Q: How does breakthrough of dilute ClF₃ scale in a fresh Monel manifold?

I am about to season a gas manifold with dilute ClF₃ and want to know when the ClF₃ reaches the far end. I treat the manifold as one straight tube of length L = 10 m and inner diameter d = 5 mm. The carrier gas moves at u = 0.5 m/s, at 10 kPa and 300 K, with a ClF₃ mole fraction of 0.001. For the wall I use an assumed capacity Γ = 10¹⁶ cm⁻², counted in ClF₃ molecules consumed per wall area. Which parameters matter, where does the behaviour change, and how far can I trust a sharp front?

A: Two dimensionless numbers control this. One compares the wall's capacity with the gas content of the tube, and the other compares the uptake rate with the flow.

PREMISES

The feed starts at t = 0 into a tube filled with ClF₃-free carrier. The gas is ideal, isothermal and dilute, and the pressure drop along the tube is neglected, so u stays constant. Concentration is uniform over each cross-section, and axial diffusion is omitted. Uptake is irreversible, and the reaction products take up no further wall capacity. The inlet density is c₀ = (mole fraction) × p/(k_B T).

THE SHARP FRONT

Let uptake be instantaneous. Behind the front the wall is full and the gas has density c₀; ahead of it both are empty of ClF₃. A front moving at speed v receives c₀(u − v) molecules per cross-sectional area and time. The tube has wall area 4/d per unit volume, so the wall consumes 4Γv/d. Equating the two gives

v = u/(1 + W),  W = 4Γ/(d c₀),
t_b = L/v = (L/u)(1 + W).

DIMENSIONAL ANALYSIS

Count molecules as a dimension of their own, beside length and time. The balance contains Γ and d only as 4Γ/d. The five quantities t_b, L, u, c₀ and 4Γ/d therefore form two groups, u t_b/L and W. Dimensional analysis gives u t_b/L = F(W), and the balance supplies F = 1 + W.

SMALL AND LARGE W

W ≪ 1 (gas filling):
t_b = (L/u)(1 + W),  v ≈ u(1 − W).

W ≫ 1 (wall filling):
t_b = [4ΓL/(u d c₀)](1 + 1/W),  v ≈ (u/W)(1 − 1/W).

The two contributions to t_b are equal at W = 1. Parameter by parameter, with the others fixed:

• c₀: t_b goes as 1/c₀ far below c₀* = 4Γ/d and tends to L/u far above it.
• Γ: t_b starts at L/u and grows linearly; the wall part takes over at Γ* = d c₀/4.
• d at fixed u: t_b goes as 1/d far below d* = 4Γ/c₀ and tends to L/u far above it.
• d at fixed volume flow Q = πd²u/4: t_b = πdLΓ/(Q c₀) + πd²L/(4Q), which is linear in d far below the same d* and quadratic far above it.
• L and u: t_b is proportional to L/u throughout. Their crossovers appear once the uptake rate is finite.

FINITE UPTAKE RATE

Let q be the number of molecules consumed per wall area, and take the model rate law ∂q/∂t = k c (1 − q/Γ), with k a constant velocity. The gas balance is

∂c/∂t + u ∂c/∂x = −(4/d) ∂q/∂t.

Define C = c/c₀, the unused wall fraction s = 1 − q/Γ, and

ξ = 4kx/(ud),  τ = (k c₀/Γ)(t − x/u).

For τ ≥ 0 the equations become ∂C/∂ξ = −Cs and ∂s/∂τ = −Cs, with C = 1 at ξ = 0 and s = 1 at τ = 0. Their solution is

C = e^τ/D,  s = e^ξ/D,  D = e^τ + e^ξ − 1.

Substitution confirms it: both derivatives equal −e^(τ+ξ)/D², and both boundary conditions hold.

At the outlet ξ equals the second control number, N = 4kL/(ud). The first gas to arrive, at t = L/u, carries the fraction C = e^(−N).

• N ≪ 1: C ≈ 1 − N on arrival, so most of the ClF₃ passes straight through.
• N ≫ 1: the first gas arrives almost stripped.

Now let breakthrough mean that the outlet reaches a chosen fraction f < 1/2. If N ≤ ln(1/f), this happens on arrival, at t_f = L/u. Otherwise, solving C = f gives

t_f = L/u + [Γ/(k c₀)] ln[f(e^N − 1)/(1 − f)].

Just above the threshold, with N = ln(1/f) + ε, the logarithm is ε/(1 − f) to first order. For large N it is N − ln[(1 − f)/f] − e^(−N) to leading exponential order. Since NΓ/(k c₀) = WL/u,

t_f ≈ t_b − [Γ/(k c₀)] {ln[(1 − f)/f] + e^(−N)}.

Dropping the exponential term, the fractional advance on the sharp-front time is

(t_b − t_f)/t_b ≈ ln[(1 − f)/f] / [N(1 + 1/W)].

The sharp-front time is the limit in which this ratio goes to zero. The threshold N = ln(1/f) sets the remaining crossovers:

• length: L_f = (ud/4k) ln(1/f); a shorter tube leaks at level f on arrival.
• speed: u_f = 4kL/[d ln(1/f)]; a faster flow does the same.
• rate: k_f = (ud/4L) ln(1/f); a slower uptake does the same.

Neither c₀ nor Γ enters this threshold. Raising the wall capacity alone cannot stop leakage on arrival.

WHAT SURVIVES AT ANY RATE

Integrate the missing outlet fraction over time:

∫ (1 − C) dτ from 0 to ∞ = ln[1 + (e^N − 1)] = N.

In real time this is WL/u. Hence the mean arrival time, L/u plus this integral, equals t_b for every k > 0. A finite rate spreads the breakthrough around t_b without moving its mean.

SEASONING ENDS LATER THAN BREAKTHROUGH

The wall at the outlet has the unused fraction f left when s = f, which gives

t_s = L/u + [Γ/(k c₀)] ln[1 + e^N(1 − f)/f].

For large N this is later than t_b by [Γ/(k c₀)] ln[(1 − f)/f], the same interval by which t_f is early.

YOUR LINE

I add an assumed uptake velocity k = 0.1 cm/s and choose f = 0.01. The results belong to this model wall; they are not measured properties of Monel.

Inlet density c₀: 2.41 × 10¹⁵ cm⁻³
Capacity ratio W: 33.1
Gas transit time L/u: 20 s
Front speed v: 1.46 cm/s
Sharp-front breakthrough t_b: 683 s
Uptake number N: 16
Outlet reaches fraction f at t_f: 492 s
Outlet wall has fraction f unused at t_s: 873 s

Your line is on the wall-filling side of W = 1. Omitting the gas-filling term would shorten t_b by 2.93 %. The crossover W = 1 would need a ClF₃ mole fraction of 0.0331 at your diameter, or a diameter of 166 mm at your mole fraction and gas speed.

It is also above the leakage threshold, since N exceeds ln(1/f) = 4.61. With the other inputs fixed, leakage at level f on arrival would begin below L_f = 2.88 m or above u_f = 1.74 m/s.

For timing, use t_f for the first ClF₃ at your chosen level and t_s for the end of seasoning. The sharp-front t_b lies between them. Here t_f comes 27.9 % before t_b, so a detector set to f responds well before the sharp-front formula says it should.

As the uptake velocity k rises, t_f and t_s close in on the sharp-front time t_b from below and above. Below k_f = 0.0288 cm/s, t_f stays at the gas transit time of 20 s. Only k is varied here; f = 0.01, the assumed Γ and all other inputs are those of your line.

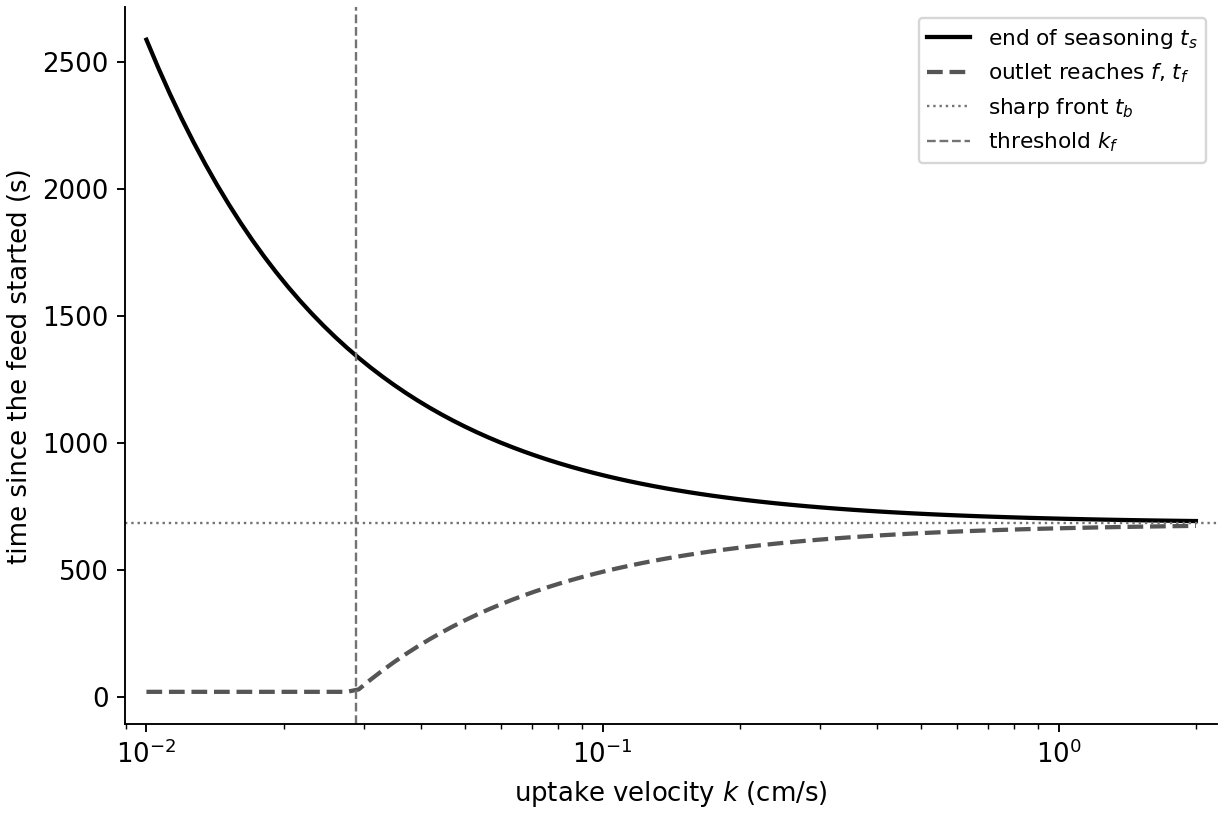

